Dear colleague,

The ring protons of 1,2,3-trichlorobenzene give a spectrum whose shape is fixed by one dimensionless ratio. A second ratio, containing the linewidth, decides how much of that shape you can resolve.

## Dimensional analysis

Call the two outer protons A, with spins $\mathbf A_1,\mathbf A_2$, and the proton between them B, with spin $\mathbf S$. By symmetry the A protons share a Larmor frequency $\nu_A$ and a coupling $J$ to B. I keep these three spins, in an isotropic liquid, express energies in hertz and orient $z$ so that the Zeeman terms are positive:

$$H=\nu_AF_z+\nu_BS_z+J\,\mathbf F\cdot\mathbf S+J_{AA}\,\mathbf A_1\cdot\mathbf A_2,\qquad \mathbf F=\mathbf A_1+\mathbf A_2 .$$

I assume linear response, high temperature and Larmor frequencies far above their difference and the couplings, so that all transitions carry the same population difference. An intensity is then a squared matrix element of $F_++S_+$, and the intensities total 12.

Since $\mathbf F^2$ commutes with $H$ and with $F_++S_+$, no transition connects the A₂ singlet and triplet. The $J_{AA}$ term is constant within each and drops out, whatever its size. Each transition raises the conserved $M=F_z+S_z$ by one, so the offsets $x=f-\nu_B$ of the line frequencies $f$ follow from

$$H'=\Delta F_z+J\,\mathbf F\cdot\mathbf S,\qquad \Delta=\nu_A-\nu_B .$$

Two frequencies remain, so $x/\Delta$ and the intensities are functions of $r=J/\Delta$. With a chemical-shift difference $\delta$ and spectrometer frequency $\nu_0$ we have $\Delta=\delta\nu_0$, so you tune $r$ through the field.

Reversing $\Delta$ is equivalent to turning all spins over, which mirrors the spectrum about $\nu_B$. Reversing both $\Delta$ and $J$ negates $H'$ and mirrors it too. The sign of $J$ is therefore invisible, and I take $\Delta,J>0$.

## The closed solution

The singlet leaves B uncoupled and gives an unsplit line at $\nu_B$. In the triplet, with states $|m_F,m_S\rangle$, the extremes $t=|1,\tfrac12\rangle$ and $b=|{-1},-\tfrac12\rangle$ have energies $\pm\Delta+J/2$. The pairs $|1,-\tfrac12\rangle,|0,\tfrac12\rangle$ and $|0,-\tfrac12\rangle,|{-1},\tfrac12\rangle$ give the blocks

$$H'_{+}=\begin{pmatrix}\Delta-J/2&J/\sqrt2\\ J/\sqrt2&0\end{pmatrix},\qquad H'_{-}=\begin{pmatrix}0&J/\sqrt2\\ J/\sqrt2&-\Delta-J/2\end{pmatrix}.$$

Their eigenvalues are $\Delta/2-J/4\pm P/2$ and $-\Delta/2-J/4\pm Q/2$, where

$$P=\sqrt{\Delta^2-\Delta J+\tfrac94J^2},\qquad Q=\sqrt{\Delta^2+\Delta J+\tfrac94J^2}.$$

The upper and lower eigenvectors of $H'_+$ are $u_+=(\cos\theta,\sin\theta)$ and $l_+=(-\sin\theta,\cos\theta)$. Those of $H'_-$, called $u_-$ and $l_-$, have $\phi$ in place of $\theta$. Both angles lie between 0 and $\pi/2$, with

$$\cot2\theta=\frac{\Delta-J/2}{\sqrt2J},\qquad \cot2\phi=\frac{\Delta+J/2}{\sqrt2J}.$$

Energy differences and matrix elements give nine lines:

| $k$ | Transition | Offset $x_k$ | Intensity $I_k$ |
|---|---|---|---|
| 1 | $b\to l_-$ | $\Delta/2-3J/4-Q/2$ | $(\cos\phi-\sqrt2\sin\phi)^2$ |
| 2 | $u_-\to l_+$ | $\Delta-(P+Q)/2$ | $[\cos\theta\cos\phi-\sqrt2\sin(\theta-\phi)]^2$ |
| 3 | singlet | $0$ | $1$ |
| 4 | $u_+\to t$ | $\Delta/2+3J/4-P/2$ | $(\cos\theta+\sqrt2\sin\theta)^2$ |
| 5 | $u_-\to u_+$ | $\Delta-(Q-P)/2$ | $[\sqrt2\cos(\theta-\phi)+\sin\theta\cos\phi]^2$ |
| 6 | $b\to u_-$ | $\Delta/2-3J/4+Q/2$ | $(\sqrt2\cos\phi+\sin\phi)^2$ |
| 7 | $l_-\to l_+$ | $\Delta+(Q-P)/2$ | $[\sqrt2\cos(\theta-\phi)-\cos\theta\sin\phi]^2$ |
| 8 | $l_+\to t$ | $\Delta/2+3J/4+P/2$ | $(\sqrt2\cos\theta-\sin\theta)^2$ |
| 9 | $l_-\to u_+$ | $\Delta+(P+Q)/2$ | $[\sqrt2\sin(\theta-\phi)-\sin\theta\sin\phi]^2$ |

Line 9 is the combination line: as $r\to0$ it flips all three spins.

To establish the order of the lines, put $W=\Delta-3J/2$ and $V=\Delta+3J/2$. The squares $W^2,P^2,Q^2,V^2$ rise in equal steps $2\Delta J$, and

$$x_5-x_4=P-\frac{Q-W}2,\qquad x_8-x_7=P-\frac{Q+W}2,\qquad g\equiv x_6-x_5=Q-\frac{P+V}2 .$$

Concavity of the square root makes these three gaps positive, and its diminishing curvature makes $g$ the smallest. The other gaps are $x_2-x_1=x_4-x_3=x_7-x_6=(V-P)/2$, then $x_3-x_2=g+x_8-x_7$, and $x_9-x_8=x_6$. Each exceeds $g$, the first because $V>Q$. The lines thus never cross, and numbering from the B side you have, at every $r$,

$$\nu_B=f_3,\qquad \nu_A=\frac{f_5+f_7}2,\qquad |J|=\frac{|f_1-f_4|+|f_6-f_8|}3 .$$

The last rule holds because its two separations are $3J/2\pm(Q-P)/2$.

## The two limits

For small $r$, with upper signs for $P$ and $\theta$,

$$\frac{P,\,Q}{\Delta}=1\mp\frac r2+r^2\pm\frac{r^3}2+\dots,\qquad \theta,\phi=\frac r{\sqrt2}\pm\frac{r^2}{2\sqrt2}+\dots$$

For small $s=1/r$,

$$\frac{P,\,Q}{J}=\frac32\mp\frac s3+\frac{8s^2}{27}\pm\frac{16s^3}{243}+\dots,$$

while $\theta+\phi=\pi/2-4\sqrt2\,s/9+O(s^3)$ and $\theta-\phi=\arcsin\tfrac13+O(s^2)$. Substitution gives the positions through their first nonlinear term and the intensities through their first correction:

| $k$ | $x_k/\Delta$, small $r$ | $I_k$, small $r$ | $x_k/J$, small $s$ | $I_k$, small $s$ |
|---|---|---|---|---|
| 1 | $-r-r^2/2$ | $1-2r$ | $-3/2+s/3-4s^2/27$ | $8s^2/27$ |
| 2 | $-r^2$ | $1-3r^2$ | $-3/2+s-8s^2/27$ | $8s^2/81$ |
| 3 | $0$ | $1$ | $0$ | $1$ |
| 4 | $r-r^2/2$ | $1+2r$ | $2s/3-4s^2/27$ | $3-8s^2/27$ |
| 5 | $1-r/2+r^3/2$ | $2+2r$ | $2s/3+16s^3/243$ | $4-32s^2/81$ |
| 6 | $1-r/2+r^2/2$ | $2+2r$ | $2s/3+4s^2/27$ | $3-8s^2/27$ |
| 7 | $1+r/2-r^3/2$ | $2-2r$ | $4s/3-16s^3/243$ | $1+16s^2/81$ |
| 8 | $1+r/2+r^2/2$ | $2-2r$ | $3/2+s/3+4s^2/27$ | $8s^2/27$ |
| 9 | $2+r^2$ | $r^4/4$ | $3/2+s+8s^2/27$ | $8s^2/81$ |

**Weak coupling.** The limit is a 1:2:1 triplet for B and, for A, a doublet with intensity four in each component. At first order in $r$ the lines facing the other multiplet gain intensity. At second order the triplet's centre splits by $J^2/\Delta$ and each doublet component by $J^2/2\Delta$. Reading the coupling as half the triplet's width underestimates it: $(x_4-x_1)/2=J(1-r^2/4+\dots)$.

**Strong coupling.** Lines 4, 5 and 6 gather, with total intensity 10, at the mean Larmor frequency $\nu_B+2\Delta/3$. Lines 3 and 7 flank them at distances $2\Delta/3$. The four outer lines, near $\pm3J/2$, share the intensity $64s^2/81$. Your rule for $J$ therefore needs lines that fade as $s^2$, whereas the rules for $\nu_A$ and $\nu_B$ use lines that survive.

## Crossovers

**Shape.** Exchanging $\Delta$ and $3J/2$ leaves $P$ and $Q$ unchanged and maps $r$ to $4/(9r)$, with fixed point $r=2/3$. The branch points of $P$ lie at $r=(2\pm4\sqrt2\,i)/9$ and those of $Q$ at their negatives, all with modulus $2/3$. The weak-coupling series for $P$ and $Q$ thus converge for $r<2/3$, and the strong-coupling series for $r>2/3$.

**Combination line.** Its intensity vanishes in both limits. A numerical search over $1/10\le r\le10$ finds the maximum 0.0146 at $r=$ 1.14, less than a fiftieth of line 3.

**Resolution.** Call two lines resolved when their gap exceeds a field-independent width $w$, which introduces the second ratio, $w/J$. The smallest gap behaves as

$$g\simeq\frac{J^2}{2\Delta}\left(1-\frac{3r}2\right)\quad(r\ll1),\qquad g\simeq\frac{4\Delta^2}{27J}\left(1-\frac{2s}3\right)\quad(s\ll1).$$

At fixed $J$ it closes at both high and low field. The same numerical search finds its maximum, $g/J=$ 0.0923, at $r=$ 0.440. For $w\ll J$, inverting the two expansions gives the window in which all lines are resolved:

$$\frac{\sqrt{27Jw}}2+\frac{9w}4\;\lesssim\;\Delta\;\lesssim\;\frac{J^2}{2w}-\frac{3J}2 .$$

A plain triplet and doublet require the largest fine splitting, $x_3-x_2$, to fall below $w$. To leading order this means $r<w/J$, a stronger demand than $r\ll1$.

## Numbers for the ring protons

I assume round model parameters, $J=$ 8 Hz, $\delta=$ 0.25 ppm and $w=$ 0.2 Hz, so the following results belong to this model.

| $\nu_0$ (MHz) | $r$ | $g$ (Hz) | $x_3-x_2$ (Hz) | $I_1$ | $I_4$ | $I_9$ |
|---|---|---|---|---|---|---|
| 5 | 6.40 | 0.0259 | 10.8 | 0.00671 | 2.99 | 0.00192 |
| 60 | 0.533 | 0.723 | 3.95 | 0.347 | 2.17 | 0.00668 |
| 300 | 0.107 | 0.358 | 0.851 | 0.805 | 1.23 | 3.08 × 10⁻⁵ |
| 900 | 0.0356 | 0.135 | 0.284 | 0.931 | 1.07 | 3.97 × 10⁻⁷ |

The shape crossover falls at 48 MHz, and $g$ peaks at 0.739 Hz at 72.7 MHz. Solving $g=w$ numerically places the window between 16.0 and 587 MHz; the expansions give 14.9 and 592 MHz. Lines 2 and 3 merge at 1.28 GHz, so at 900 MHz they are still resolved although lines 5 and 6 are not.

The smallest gap $g$ rises above the width $w$ only between 16.0 and 587 MHz, whereas $x_3-x_2$ falls steadily with the field and reaches $w$ only at 1.28 GHz, beyond which you see a plain triplet and doublet. Both separations are plotted from the closed solution against $\nu_0$ on logarithmic axes, with $J=$ 8 Hz, $\delta=$ 0.25 ppm and $w=$ 0.2 Hz held fixed.

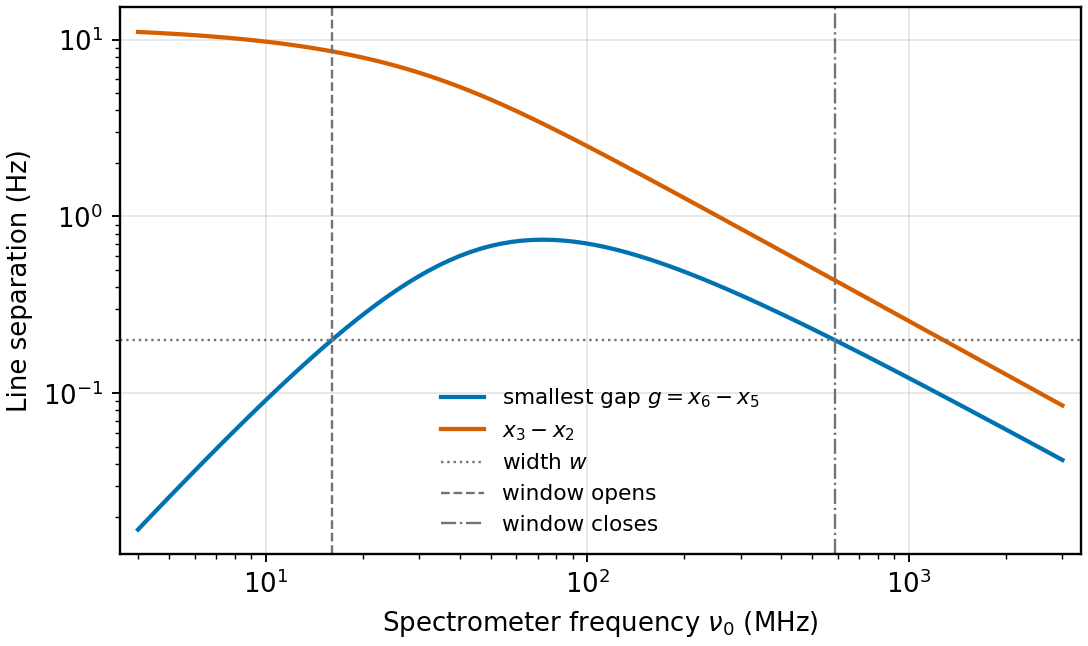

At 60 MHz, inside the window, lines 1 to 8 have offsets -9.56, -3.95, 0, 5.61, 11.83, 12.56, 18.17 and 21.39 Hz. Half the separation of lines 1 and 4 would give you a coupling of 7.58 Hz, whereas the closed rules return $\Delta=$ 15.00 Hz and $|J|=$ 8.00 Hz.